\section*{Stepwise bond enthalpies: limits and scaling}

\subsection*{Sum rule}
All species are ideal gases at temperature $T$; $H(X)$ is the molar standard enthalpy of formation at $p^\circ$ = 100 kPa. Step $k$ removes the $k$th fluorine atom from $\mathrm{AF}_n$:
\begin{equation}
D_k=H(\mathrm{AF}_{n-k})+H(\mathrm F)-H(\mathrm{AF}_{n-k+1}).
\end{equation}
Intermediates cancel on summing:
\begin{equation}
\sum_{k=1}^nD_k=n\bar D=H(\mathrm A)+nH(\mathrm F)-H(\mathrm{AF}_n).
\end{equation}
Raising an intermediate's enthalpy adds to the step forming it and subtracts equally from the next. Thus $\bar D$ fixes the sum, not its division: for $n\ge2$, positive steps permit $0<D_1/\bar D<n$.

\subsection*{Dimensionless groups}
Model: equilibrium among ClF$_3$, ClF$_2$, ClF and Cl at imposed atomic-fluorine pressure $p_{\mathrm F}$, with constant $D_k$ and a common, constant standard entropy $s$ per step. By mass action, step $k$ has product-to-parent ratio $\exp(\Sigma/R-D_k/RT)$, where $\Sigma=s+R\ln(p^\circ/p_{\mathrm F})$. Three groups suffice:
\begin{equation}
\ln z=\frac{\Sigma}{R}-\frac{D_1+D_2}{2RT},\quad
u=\frac{D_1-D_2}{2RT},\quad
v=\frac{2D_3-D_1-D_2}{2RT}.
\end{equation}
The four populations are proportional, in order, to the terms of
\begin{equation}
Z=1+ze^{-u}+z^2+z^3e^{-v}.
\end{equation}

\subsection*{Fluorine pressure: $z\propto1/p_{\mathrm F}$}
The mean number of atoms removed is $\nu=z\,\partial_z\ln Z$. Expanding at fixed $u,v$,
\begin{align}
\nu&=ze^{-u}+(2-e^{-2u})z^2+O(z^3), && z\to0,\\
3-\nu&=e^v/z+(2e^{v-u}-e^{2v})/z^2+O(z^{-3}), && z\to\infty.
\end{align}
The leading terms contain $D_1$ and $D_3$ respectively, not $\bar D$. Successive populations cross at $z=e^u$, $e^{-u}$ and $e^v$. For $u>0$, ClF$_2$ therefore cannot exceed both neighbours at once.

\subsection*{Last bond: $\epsilon=e^{-v}$}
Maximise the ClF$_2$ fraction $ze^{-u}/Z$ over pressure:
\begin{equation}
f=\frac1{1+ge^u},\qquad g=\min_{z>0}\left(z^{-1}+z+\epsilon z^2\right).
\end{equation}
The minimum satisfies $z^{-2}=1+2\epsilon z$. Small $\epsilon$ gives $z\simeq1-\epsilon$; large $\epsilon$ gives $z\simeq(2\epsilon)^{-1/3}$. Substituting,
\begin{align}
g&=2+\epsilon-\epsilon^2+O(\epsilon^3), && \epsilon\to0,\\
g&=\tfrac32(2\epsilon)^{1/3}+(2\epsilon)^{-1/3}+O(\epsilon^{-1}), && \epsilon\to\infty.
\end{align}
The crossover, $2\epsilon z=1$, lies at $\epsilon=1/\sqrt2$.

\subsection*{First two bonds: $u$}
Varying $\eta=H(\mathrm{ClF_2})$ alone changes $u$ but leaves $z$, $v$ and $\bar D$ fixed. Geometric series give
\begin{align}
f&=e^{-u}/g-e^{-2u}/g^2+O(e^{-3u}), && u\to+\infty,\\
f&=1-ge^u+O(e^{2u}), && u\to-\infty.
\end{align}
The crossover $f=1/2$ lies at $u=-\ln g$, that is,
\begin{equation}
\eta_f=\tfrac12\left[H(\mathrm{ClF_3})+H(\mathrm{ClF})\right]-RT\ln g.
\end{equation}
The first bond exceeds the mean above a separate threshold,
\begin{equation}
\eta_D=\bar D+H(\mathrm{ClF_3})-H(\mathrm F).
\end{equation}

\subsection*{Numbers}
Assume formation enthalpies of 120 (Cl), 80 (F), −50 (ClF) and −160 (ClF$_3$) kJ/mol; all results belong to this model. The sum is 520 kJ/mol and $\bar D$ = 173 kJ/mol. At 800 K, $v$ = 17.3 and $g$ = 2.00. Two assumed values of $\eta$ give (enthalpies in kJ/mol):

\begin{center}
\begin{tabular}{ccccccc}
Case & $\eta$ & $D_1$ & $D_2$ & $D_3$ & $u$ & $f$\\ \hline
I & −20 & 220 & 50 & 250 & 12.8 & 1.4 × 10⁻⁶\\
II & −120 & 120 & 150 & 250 & −2.26 & 0.83
\end{tabular}
\end{center}

The mean is the same, yet $D_1>\bar D$ in I and $D_1<\bar D$ in II. The thresholds are $\eta_D$ = −66.7 and $\eta_f$ = −110 kJ/mol.

The exact peak fraction $f$ is compared with its large-$u$ limit $e^{-u}/g$ as $\eta$ varies at $T$ = 800 K and fixed $\bar D$ = 173 kJ/mol. Well above $\eta_f$ the two agree and fall tenfold every 15.3 kJ/mol; below $\eta_f$ the exact fraction saturates at 1. Cases I (right) and II (left) lie on opposite sides of both thresholds, and $f$ is already down to 0.0016 at $\eta_D$, where the first bond equals the mean.

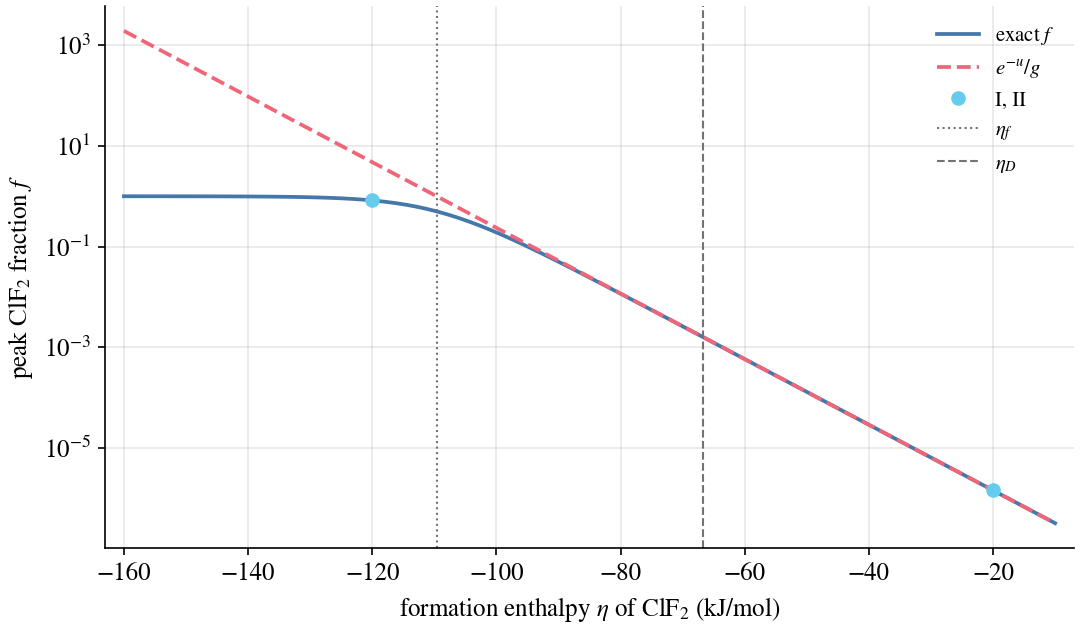

For $\Sigma>0$, step $k$ balances at $T_k=D_k/\Sigma$, so the $T_k$ average to $\bar T=\bar D/\Sigma$, where Cl and ClF$_3$ are equally abundant. Assume $s$ = 120 J/(mol K) and take $p_{\mathrm F}$ = 100 Pa. In both cases ClF overtakes ClF$_3$ at $(T_1+T_2)/2$ = 761 K, and Cl overtakes ClF at $T_3$ = 1409 K. At $\bar T$ = 977 K, case I holds 99.98\% of its chlorine as ClF: the mean locates a crossing of two minority species.